## Compressive stress from oxide wedges in zinc grain boundaries

Let a zinc film consist of columnar grains whose vertical boundaries are parallel planes a distance $d$ apart. Oxygen enters the boundaries and converts a metal width $w$ at each of them into ZnO. With no room to expand sideways, the film goes into compression. For $w\ll d$ the stress is

$$\sigma\simeq -M\,(R-1)\,\frac{w}{d},$$

where $R$ is the volume of oxide formed divided by the volume of metal consumed (the Pilling–Bedworth ratio), and $M$ is an elastic modulus fixed by the boundary pattern. One grain with two strains yields this law in closed form, together with the terms that the law drops.

### Premises and conventions

Axis $x$ lies in the film and crosses the boundaries, $y$ lies in the film along them, and $z$ points up from the base. Tensile stress and extension are positive. The premises are:

1. The base fixes the repeat distance $d$ and the length along $y$.
2. Zinc is conserved locally: the oxide at a boundary contains the zinc of the metal width $w$ that it replaces.
3. The oxide keeps the height of the metal it replaces, so its whole expansion is lateral. A metal width $w$ becomes an oxide width $Rw$, with $Rw<d$.
4. The oxide is rigid, and the metal stays in contact with it without friction.
5. The top surface is free, and the metal is linearly elastic, without plastic flow or creep.
6. The hexagonal $c$ axis of each grain is assumed to lie along $z$. Hexagonal elasticity is isotropic about $c$, so rotations of the grains about $z$ leave the result unchanged.

In the first model the oxide has vertical walls, and the metal slides on the base without friction inside its cell. Tapered wedges and a bonded base follow later.

### The expansion ratio

The wurtzite cell of ZnO has volume $\tfrac{\sqrt3}{2}a^2c$ and holds two formula units. Each formula unit contains one zinc atom, so the oxide volume per zinc atom is

$$\Omega_{\rm ox}=\frac{\sqrt3}{4}\,a^2c .$$

The compiled lattice constants $a=$ 3.25 Å and $c=$ 5.207 Å (arXiv:1206.3780) give $\Omega_{\rm ox}=$ 23.8 Å³. For the metal, the model uses an assumed volume $\Omega_{\rm m}=$ 15 Å³ per atom. Then

$$R=\frac{\Omega_{\rm ox}}{\Omega_{\rm m}}$$

equals 1.59. The stresses below rest on this assumed volume and on the assumed grain orientation, so they are results of the model film.

### One grain, two strains

After conversion, the metal left in one cell has the stress-free width $d-w$. The oxide occupies $Rw$ of the fixed cell width, which leaves $d-Rw$ for the metal. With strain measured on the stress-free width,

$$\varepsilon_x=\frac{d-Rw}{d-w}-1=-(R-1)\frac{w}{d-w}.$$

The fixed length along $y$ gives $\varepsilon_y=0$. The thickness strain $\varepsilon_z$ is free. A uniform state therefore has two strains, one prescribed and one to be found. Its elastic energy per volume is

$$u=\tfrac12 C_{11}\varepsilon_x^2+C_{13}\varepsilon_x\varepsilon_z+\tfrac12 C_{33}\varepsilon_z^2 .$$

At the free top $\sigma_z=\partial u/\partial\varepsilon_z=0$, hence

$$\varepsilon_z=-\frac{C_{13}}{C_{33}}\,\varepsilon_x .$$

Since $C_{33}>0$, this is the minimum of $u$ at given $\varepsilon_x$. The lateral stress follows as

$$\sigma_x=\frac{\partial u}{\partial\varepsilon_x}=C_{11}\varepsilon_x+C_{13}\varepsilon_z=M_1\varepsilon_x,\qquad M_1=C_{11}-\frac{C_{13}^2}{C_{33}} .$$

Inserting the strain gives the closed form

$$\boxed{\;\sigma_x=-M_1\,(R-1)\,\frac{w}{d-w}\;}$$

This uniform state satisfies every condition of the model. Its stress is constant, so the forces balance inside the metal. Its shear stress is zero, as the frictionless walls and base require, and its vertical stress vanishes at the top.

### Numbers for a grain width of 2000 nm

The compiled constants of zinc (Blaschke, room temperature) are $C_{11}=$ 163.68 GPa, $C_{12}=$ 36.4 GPa, $C_{13}=$ 53 GPa and $C_{33}=$ 63.47 GPa. They give $M_1=$ 119 GPa.

Let the converted width be $w=$ 2 nm. The oxide is then 3.18 nm wide, and the metal has to give up 1.18 nm of its width. The strains and the stress are

- $\varepsilon_x=$ −5.88 × 10⁻⁴,
- $\varepsilon_z=$ 4.91 × 10⁻⁴,
- $\sigma_x=$ −70.3 MPa.

The metal is compressed across the boundaries and grows thicker.

The fixed length along $y$ produces a second stress,

$$\sigma_y=C_{12}\varepsilon_x+C_{13}\varepsilon_z=\left(C_{12}-\frac{C_{13}^2}{C_{33}}\right)\varepsilon_x .$$

For the constants above, $C_{13}^2/C_{33}$ exceeds $C_{12}$. The bracket is negative, and $\sigma_y=$ 4.62 MPa is tensile. Parallel wedges thus compress this model film across the boundaries and put it under tension along them. The cause is the thickness strain: the free surface lets the grain thicken, and through $C_{13}$ this thickening pulls on the fixed length along $y$.

### Comparison with the general law

Write $q=w/d$. The closed form expands as

$$\sigma_x=-M_1(R-1)\,q\,(1+q+q^2+\dots).$$

Its first term is the general law with $M=M_1$. The ratio of the first term to the full stress is

$$\frac{-M_1(R-1)\,w/d}{-M_1(R-1)\,w/(d-w)}=1-\frac wd .$$

The law therefore underestimates the magnitude by the fraction $w/d$, which is 0.00100 in the example. The correction has a geometric origin: conversion shortens the metal that has to absorb the misfit.

### Square grains

The modulus changes when boundaries run in both directions. Let the cells be squares of side $d$, fixed by the base, with a width $w$ converted between neighbouring grains in each direction. The metal left in a cell is a square of stress-free side $d-w$. By symmetry it is squeezed to a square of side $s$.

Lateral expansion now has to conserve zinc over the area of the cell. The converted metal area is $d^2-(d-w)^2$, and the oxide area is $R$ times as large:

$$d^2-s^2=R\left[d^2-(d-w)^2\right].$$

The strain is the same along $x$ and $y$,

$$\varepsilon=\frac{s}{d-w}-1=\frac{\sqrt{1-R(2q-q^2)}}{1-q}-1 ,$$

for $R(2q-q^2)<1$. Expansion in $q$ gives

$$\varepsilon=-(R-1)\,q\left[1+\left(1+\frac R2\right)q+\dots\right].$$

The first term equals that of parallel boundaries. Twice as many boundaries convert twice as much metal to this order, and the added area is shared between two directions.

With $\varepsilon_x=\varepsilon_y=\varepsilon$, the free top requires $2C_{13}\varepsilon+C_{33}\varepsilon_z=0$. The stress in the grain is then

$$\sigma_x=\sigma_y=M_2\,\varepsilon,\qquad M_2=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}} .$$

This $M_2$ is the biaxial modulus, here 112 GPa. It belongs in the general law for square grains, and $M_1$ belongs there for parallel boundaries. The difference $M_2-M_1=C_{12}-C_{13}^2/C_{33}$ is the bracket that made $\sigma_y$ tensile above, so $M_2<M_1$ in this film.

Keeping only the first term of each expansion in $q$ underestimates the magnitude of the stress, and the figure shows this shortfall as a percentage of the closed form against the converted width $w$, with $d=$ 2000 nm and $R=$ 1.59 held fixed. It grows with $w$ for both boundary patterns and is larger for square grains than for parallel boundaries.

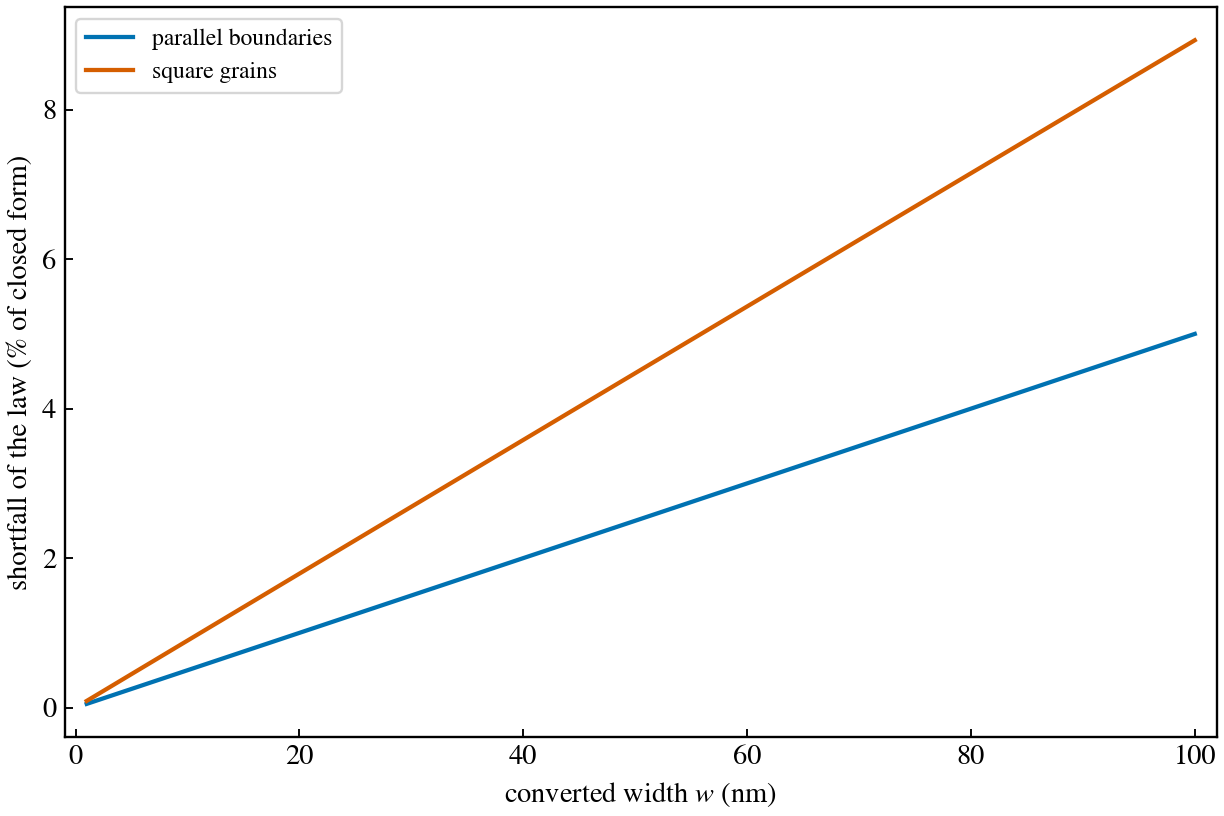

The table compares the law with both closed forms. Stresses are in MPa.

| $w$ (nm) | parallel, law | parallel, closed form | square, law | square, closed form |
|---|---|---|---|---|
| 1 | −35.091 | −35.109 | −32.783 | −32.812 |
| 2 | −70.183 | −70.253 | −65.565 | −65.683 |
| 5 | −175.46 | −175.90 | −163.91 | −164.65 |

### Tapered wedges and a bonded base

Return to parallel boundaries, and let the converted width depend on height, $w=w(z)$, in a film of thickness $H$. Each horizontal slice of oxide expands in its own plane. To first order in $w/d$, with $H/d$ fixed, the wall conditions may be applied at the planes $x=\pm d/2$. Each wall pushes the metal inward by $(R-1)w(z)/2$. Averaging $\varepsilon_x=\partial u_x/\partial x$ over the width gives

$$\langle\varepsilon_x\rangle(z)=-(R-1)\frac{w(z)}{d},$$

whatever the displacement does inside the grain.

Now cut the grain at height $z$ and consider the part above the cut. Its top is free, and its frictionless walls carry no vertical force to first order. Vertical balance then requires $\langle\sigma_z\rangle(z)=0$. The averaged elastic relations are

$$0=C_{13}\langle\varepsilon_x\rangle+C_{33}\langle\varepsilon_z\rangle,\qquad
\langle\sigma_x\rangle=C_{11}\langle\varepsilon_x\rangle+C_{13}\langle\varepsilon_z\rangle .$$

Eliminating $\langle\varepsilon_z\rangle$ yields

$$\langle\sigma_x\rangle(z)=-M_1(R-1)\frac{w(z)}{d}.$$

The law thus holds height by height for the stress averaged over the grain width. The argument makes no use of the conditions at the base. It covers a grain bonded to a fixed base, provided that $w(0)=0$, so that the wall displacement vanishes where the metal is held.

Averaging over the thickness replaces $w(z)$ by its mean $\bar w$:

$$\bar\sigma_x=-M_1(R-1)\frac{\bar w}{d},\qquad \bar w=\frac1H\int_0^H w(z)\,dz .$$

For a triangular wedge with mouth width $w_0$ at the top and its tip at the base, $w(z)=w_0z/H$ and $\bar w=w_0/2$. A mouth converted over 4 nm therefore produces the mean stress −70.2 MPa. The width-averaged stress at the top is twice as large, −140 MPa, and at the base it is zero.

An explicit field confirms the triangular case. Put $\kappa=(R-1)w_0/(Hd)$ and take

$$u_x=-\kappa xz,\qquad u_z=\frac{\kappa}{2}\left(x^2+\frac{C_{13}}{C_{33}}z^2\right).$$

The shear strain $\partial u_x/\partial z+\partial u_z/\partial x=-\kappa x+\kappa x$ vanishes, and so does $\sigma_z$. The remaining stress in the $xz$ plane is $\sigma_x=-M_1\kappa z$. It does not depend on $x$, so the forces balance. At $x=\pm d/2$ the displacement is the one imposed by the wedges. This field leaves the base free of traction and bends it by $\kappa x^2/2$. Holding the base flat redistributes the stress inside the grain, but the averages over the width keep the values derived above.

### Unequal wedges between fixed ends

Let two grains with vertical oxide walls share a fixed length $2d$, let them slide on the base, and let the widths converted be $w_1$ and $w_2$. The wedge between the grains is free to move. Force balance then gives both grains the same $\sigma_x$ and hence the same strain. The fit condition is

$$(2d-w_1-w_2)(1+\varepsilon_x)+R(w_1+w_2)=2d,$$

so that

$$\sigma_x=-M_1(R-1)\frac{w_1+w_2}{2d-w_1-w_2}.$$

The stress depends on the sum of the widths. For $w_1=$ 1 nm and $w_2=$ 5 nm it is −105 MPa. For $w_1=w_2=w$ the formula returns the single-grain result.

### Problems

**1.** Which converted width produces a compressive stress of magnitude $p=$ 50 MPa between parallel boundaries with vertical oxide walls?

*Solution.* Set $p=M_1(R-1)w/(d-w)$ and solve for $w$:

$$w=d\,\frac{p/M_1}{R-1+p/M_1}.$$

With the values of the model film, $w=$ 1.42 nm.

**2.** A triangular wedge has a mouth converted over 8 nm, and its tip lies at half the film thickness. Find the mean stress to first order.

*Solution.* The wedge fills the upper half of the film with a mean width $w_0/2$, and the lower half contributes nothing. Hence $\bar w=w_0/4=$ 2 nm, and

$$\bar\sigma_x=-M_1(R-1)\frac{w_0}{4d},$$

which is −70.2 MPa.